\section*{Coulomb association constant of donor--acceptor ion pairs}

A crystal of volume $V$ contains $M_A$ acceptor ions of charge $-q$ at fixed positions and $M_D$ mobile donor ions of charge $+q$, where $q$ is the elementary charge. Their total concentrations are $N_A=M_A/V$ and $N_D=M_D/V$. The task is to find how many donors sit close enough to an acceptor to count as paired. At each \emph{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The host is a dielectric continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ (SI units). With the zero of energy at infinite separation, a donor at distance $r$ from its acceptor has the energy
\begin{equation}
U(r)=-\frac{q^2}{4\pi\varepsilon r}. \label{eq:U}
\end{equation}
\item Separations $r<a$ are forbidden. All separations $r\ge a$ are treated as a continuum of allowed positions.
\item A donor is \emph{paired} when $a\le r\le r_c$. The cut-off $r_c$ is chosen in Section 3. Each acceptor holds at most one donor, and the pairing shells of different acceptors do not overlap.
\item An unpaired donor has zero interaction energy and ranges over the whole volume $V$. The total volume of the pairing shells is therefore taken as small compared with $V$.
\item The donors move classically, are in thermal equilibrium at temperature $T$, and all ion numbers are macroscopic.
\end{enumerate}

The thermal energy $k_BT$ and the Coulomb energy together define a length,
\begin{equation}
R=\frac{q^2}{4\pi\varepsilon k_BT}, \qquad\text{so that}\qquad -\frac{U(r)}{k_BT}=\frac{R}{r}. \label{eq:R}
\end{equation}
Throughout, $R>2a$.

\subsection*{2. From one pair to a law of mass action}

The momentum integral of a classical donor is the same whether it is paired or not, so it cancels from every comparison. What remains is the integral of the Boltzmann factor over position. For an unpaired donor this integral is $V$.

\textbf{Predict.} Which quantity replaces $V$ when the donor belongs to a given acceptor?

The position integral now runs over the shell $a\le r\le r_c$, with Boltzmann factor $e^{R/r}$ and volume element $4\pi r^2\,dr$:
\begin{equation}
K=4\pi\int_a^{r_c} r^2 e^{R/r}\,dr. \label{eq:Kdef}
\end{equation}
$K$ has the dimension of a volume. It is the field-free volume that would carry the same statistical weight as the shell.

Next, count the configurations with exactly $P$ pairs. Choose $P$ acceptors, choose $P$ donors, and match them in $P!$ ways. Each paired donor contributes $K$ and each unpaired donor contributes $V$. The total weight is
\begin{equation}
W_P=\binom{M_A}{P}\binom{M_D}{P}\,P!\;K^P\,V^{M_D-P}. \label{eq:W}
\end{equation}

\textbf{Predict.} How does the weight change when one more pair forms?

Since $\binom{M}{P+1}/\binom{M}{P}=(M-P)/(P+1)$, the two binomials contribute $(P+1)^{-2}$, and the factorial returns one factor $P+1$. Hence
\begin{equation}
\frac{W_{P+1}}{W_P}=\frac{(M_A-P)(M_D-P)}{P+1}\,\frac{K}{V}. \label{eq:ratio}
\end{equation}
The numerator falls and the denominator grows as $P$ increases. The ratio therefore decreases steadily, and $W_P$ has its maximum where the ratio passes through 1. For macroscopic numbers $P+1$ may be replaced by $P$. With the pair concentration $n=P/V$, setting the ratio equal to 1 gives
\begin{equation}
\frac{n}{(N_A-n)(N_D-n)}=K. \label{eq:mass}
\end{equation}
The two factors in the denominator are the concentrations of unpaired acceptors and unpaired donors. The shell integral \eqref{eq:Kdef} is thus the association constant of the reaction donor $+$ acceptor $\rightleftharpoons$ pair.

\subsection*{3. Where does a pair end?}

\textbf{Predict.} What happens to \eqref{eq:Kdef} if $r_c\to\infty$?

Because $e^{R/r}>1$, the integrand exceeds $r^2$ and the integral diverges. A finite cut-off is needed. Moving it changes $K$ at the rate
\begin{equation}
\frac{dK}{dr_c}=4\pi r_c^2e^{R/r_c}. \label{eq:rate}
\end{equation}
A sensible convention places $r_c$ where this rate is smallest. The logarithmic derivative of the rate is
\begin{equation}
\frac{d}{dr}\left(2\ln r+\frac{R}{r}\right)=\frac{2r-R}{r^2}. \label{eq:min}
\end{equation}
It is negative for $r<R/2$ and positive for $r>R/2$, so the minimum lies at $r=R/2$. This fixes the convention
\begin{equation}
r_c=\frac{R}{2},\qquad U(r_c)=-2k_BT, \label{eq:rc}
\end{equation}
and with it the association constant
\begin{equation}
K=4\pi\int_a^{R/2}r^2e^{R/r}\,dr. \label{eq:K}
\end{equation}
The assumption $R>2a$ ensures that the upper limit exceeds the lower one.

\subsection*{4. One dimensionless integral}

\textbf{Predict.} Which substitution turns the exponent into the integration variable?

Take $u=R/r$. Then $r=R/u$ and $dr=-R\,du/u^2$. The limit $r=a$ becomes $u=b$, with $b=R/a$, and the limit $r=R/2$ becomes $u=2$. The minus sign reverses the limits:
\begin{equation}
K=4\pi R^3Q(b),\qquad Q(b)=\int_2^b\frac{e^u}{u^4}\,du,\qquad b=\frac{R}{a}. \label{eq:Q}
\end{equation}

Three integrations by parts lower the power of $u$ one step at a time:
\begin{align}
\int\frac{e^u}{u^4}du&=-\frac{e^u}{3u^3}+\frac13\int\frac{e^u}{u^3}du,\\
\int\frac{e^u}{u^3}du&=-\frac{e^u}{2u^2}+\frac12\int\frac{e^u}{u^2}du,\\
\int\frac{e^u}{u^2}du&=-\frac{e^u}{u}+\int\frac{e^u}{u}du.
\end{align}
The last integral is the exponential integral $\mathrm{Ei}(u)$, whose derivative is $e^u/u$. Inserting each line into the one above gives
\begin{equation}
Q(b)=F(b)-F(2),\qquad
F(u)=\frac{\mathrm{Ei}(u)}{6}-e^u\left(\frac{1}{3u^3}+\frac{1}{6u^2}+\frac{1}{6u}\right). \label{eq:F}
\end{equation}
Equations \eqref{eq:Q} and \eqref{eq:F} give $K$ in closed form for every $b>2$.

\subsection*{5. Strong attraction: $R$ much larger than $a$}

\textbf{Predict.} Which part of the shell dominates when $b$ is large?

The Boltzmann factor is largest at contact. Put $r=a+s$ and expand the exponent to first order in $s$:
\begin{equation}
\frac{R}{r}\simeq\frac{R}{a}-\frac{R}{a^2}s. \label{eq:lin}
\end{equation}
In this linear form the Boltzmann factor drops by a factor $e$ over the distance $a^2/R$. Keeping $r^2=a^2$ and extending the integral over $s$ to infinity suggests
\begin{equation}
K_\infty=4\pi a^2\cdot\frac{a^2}{R}\cdot e^{R/a}=\frac{4\pi a^4}{R}\,e^{R/a}. \label{eq:Kinf}
\end{equation}
The three factors are the area of the contact sphere, the thickness of the populated layer, and the Boltzmann factor at contact.

This estimate still needs a proof. Since $4\pi a^4/R=4\pi R^3/b^4$, the quotient of the two constants depends on $b$ alone:
\begin{equation}
\rho(b)=\frac{K}{K_\infty}=b^4e^{-b}Q(b). \label{eq:rho}
\end{equation}

\textbf{Predict.} Both $Q(b)$ and $e^b/b^4$ grow without bound. Which rule gives the limit of their quotient?

L'H\^opital's rule applies. For any fixed positive integer $m$, differentiating numerator and denominator yields
\begin{equation}
\lim_{b\to\infty}\frac{\int_2^b e^uu^{-m}du}{e^bb^{-m}}
=\lim_{b\to\infty}\frac{1}{1-m/b}=1. \label{eq:hop}
\end{equation}
The case $m=4$ states that $\rho(b)\to1$. This proves
\begin{equation}
K\sim\frac{4\pi a^4}{R}\,e^{R/a}\qquad (R/a\to\infty), \label{eq:result}
\end{equation}
where $\sim$ means that the quotient of the two sides tends to 1.

The same tools supply the first corrections. Integrate by parts twice, this time integrating the exponential:
\begin{equation}
Q(b)=\left[e^u\left(\frac1{u^4}+\frac4{u^5}\right)\right]_2^b+20\int_2^b\frac{e^u}{u^6}\,du. \label{eq:parts}
\end{equation}
Multiply by $b^4e^{-b}$. The contribution of the lower limit becomes a constant times $b^4e^{-b}$, which vanishes faster than any power of $1/b$. By \eqref{eq:hop} with $m=6$, the remaining integral contributes $20/b^2$ to leading order. Therefore
\begin{equation}
\rho(b)=1+\frac4b+\frac{20}{b^2}+o(b^{-2}). \label{eq:corr}
\end{equation}

\subsection*{6. Does heating dissolve pairs?}

\textbf{Predict.} Hold $\varepsilon$ and $a$ fixed and raise $T$. The attraction measured in units of $k_BT$ weakens, and the cut-off $R/2$ moves inwards. What is the sign of $dK/dT$?

Both $R$ and $b$ are proportional to $1/T$. From \eqref{eq:Q}, with $dQ/db=e^b/b^4$,
\begin{equation}
\frac{d\ln K}{d\ln T}=-\left(3+\frac{b\,Q'(b)}{Q(b)}\right)
=-\left(3+\frac{e^b}{b^3Q(b)}\right). \label{eq:temp}
\end{equation}
Both terms in the bracket are positive, so $K$ falls on heating for every $b>2$. For large $b$ the second term equals $b/\rho(b)=b-4+O(1/b)$, and the slope approaches $-(b-1)$. Differentiating $K_\infty\propto T\,e^{b}$ gives the same slope.

\subsection*{7. How many ions remain unpaired?}

Let both total concentrations equal $N$, and write $f=1-n/N$ for the unpaired fraction of either species. Equation \eqref{eq:mass} becomes
\begin{equation}
\kappa f^2+f-1=0,\qquad \kappa=KN. \label{eq:quad}
\end{equation}

\textbf{Predict.} Which root is physical?

The product of the roots is $-1/\kappa<0$, so one root is negative and is discarded. Rationalising the positive root gives
\begin{equation}
f=\frac{-1+\sqrt{1+4\kappa}}{2\kappa}=\frac{2}{1+\sqrt{1+4\kappa}}. \label{eq:f}
\end{equation}
For $\kappa\to0$ the fraction tends to 1, and all ions are free. For $\kappa\to\infty$ it behaves as $\kappa^{-1/2}$, so the concentration of unpaired ions, $fN$, grows as $\sqrt{N/K}$.

This separates two electrical quantities. Each pair removes one positive and one negative isolated charge. The difference $N_D-N_A$ is unchanged by pairing, while the concentration of isolated charged centres falls from $N_D+N_A$ to $N_D+N_A-2n$.

\subsection*{8. Numerical illustration: Li$^+$ and Ga$^-$ in germanium}

Take germanium at 300 K with equal total concentrations of Li$^+$ and Ga$^-$, each 10¹⁶ cm$^{-3}$. All lithium and gallium is taken as singly ionised, and pairing is taken to be in equilibrium. The static dielectric constant is 16.2 (compiled value, Ioffe Institute). The contact distance is an assumed model parameter, $a=$ 0.17 nm, so the pairing results below belong to this model.

\textbf{Predict.} Before using \eqref{eq:Kinf}, which number should you compute first?

Compute $b$, because it controls the correction \eqref{eq:corr}. Equation \eqref{eq:R} gives $R=$ 3.44 nm, hence $b=$ 20.2 and a cut-off $R/2=$ 1.72 nm. The results are:

\begin{center}
\begin{tabular}{ll}
Leading form $K_\infty$, \eqref{eq:Kinf} & 1.86 × 10⁻¹⁵ cm$^3$\\
Full constant $K$, \eqref{eq:Q} and \eqref{eq:F} & 2.36 × 10⁻¹⁵ cm$^3$\\
Quotient $\rho=K/K_\infty$ & 1.270\\
$1+4/b+20/b^2$ & 1.247\\
\end{tabular}
\end{center}

The full constant is larger than the leading form, and the two correction terms account for most of the difference. Doubling the cut-off from $R/2$ to $R$ would raise $K$ by the relative amount 2.4 × 10⁻⁴, so in this model the choice of cut-off hardly affects the answer. The pairing shells fill a fraction of the crystal below 2.1 × 10⁻⁴, the value for full spheres of radius $R/2$, in line with the fourth premise.

The full quotient $\rho(b)$ rises to a maximum well above 1 and then falls back towards 1 as $b$ grows. It is plotted against $b=R/a$, the only parameter on which it depends, together with the corrected form $1+4/b+20/b^2$ and the leading value 1. At the marked $b=$ 20.2 of the present model the corrected form lies close to the full quotient, whereas at the left edge of the plot it fails badly.

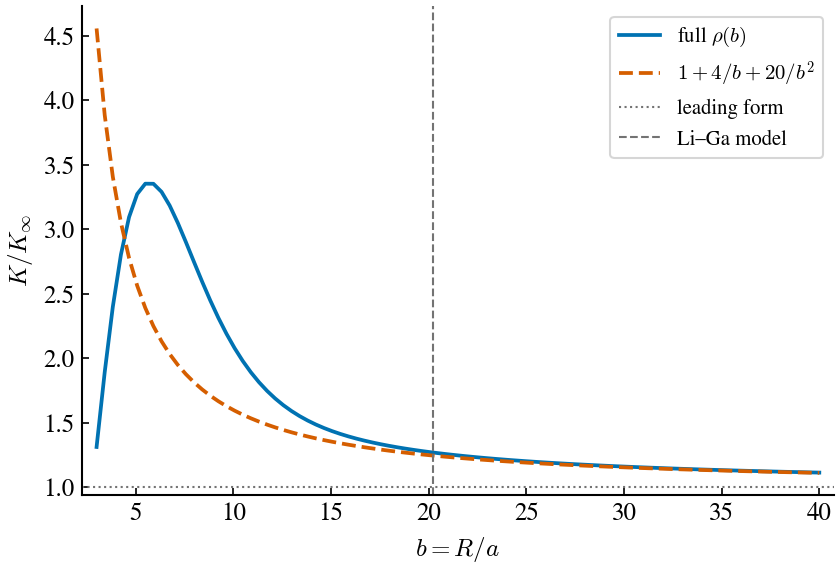

With the full constant, $\kappa=KN=$ 23.6. Equation \eqref{eq:f} then gives an unpaired fraction $f=$ 0.186. The pair concentration is 8.14 × 10¹⁵ cm$^{-3}$, and the concentration of isolated charged centres falls from 2.00 × 10¹⁶ cm$^{-3}$ to 3.72 × 10¹⁵ cm$^{-3}$.